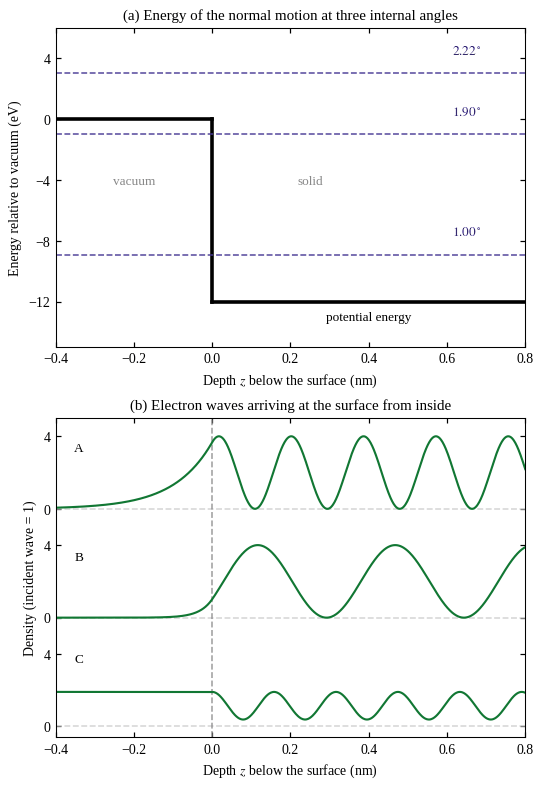

Follow an electron inside a solid as it heads for the flat surface at 1.00° to the surface plane. Its kinetic energy is 10 012 eV, and escape costs only 12 eV. But the potential changes only with depth, so no force acts along the surface, and only the motion along the normal can pay. That motion holds

$$10\,012\ \text{eV}\times\sin^2 1.00^\circ\approx 3.05\ \text{eV}.$$

Measured up from the floor of the well in (a), this gives the lowest dashed line, far below the vacuum level. The electron must turn back.

Its wave is trace B. The incident and reflected waves are equally strong, so where they agree in phase the amplitude doubles and the density reaches 4. Where they oppose, it falls to zero. Neighbouring peaks lie half a normal wavelength apart.

At the surface, the wave and its slope must be continuous, so the wave can't stop dead. It leaks into the vacuum and decays at a rate proportional to the square root of the missing energy.

Now send the electron in at 1.90°. In (a), compare how far the two lower lines lie beneath the vacuum level: the shortfall is nine times smaller, so the tail in A reaches three times as far. The electron still returns.

At 2.22° the line clears the step, and the electron can leave. Outside, trace C is flat, because a single travelling wave has uniform density. Inside, the ripples no longer touch zero, because the reflected wave is now the weaker one.

Yet the density outside is higher than the incident wave's 1. Leaving has slowed the normal motion, from 15 eV to 3 eV, so its speed falls by a factor $\sqrt{3/15}\approx0.45$. Multiply the height of the flat part by this factor: about 0.85 of the incident current escapes. The rest is reflected, a share that belongs to this perfectly sharp step without absorption; a gradual surface would reflect less.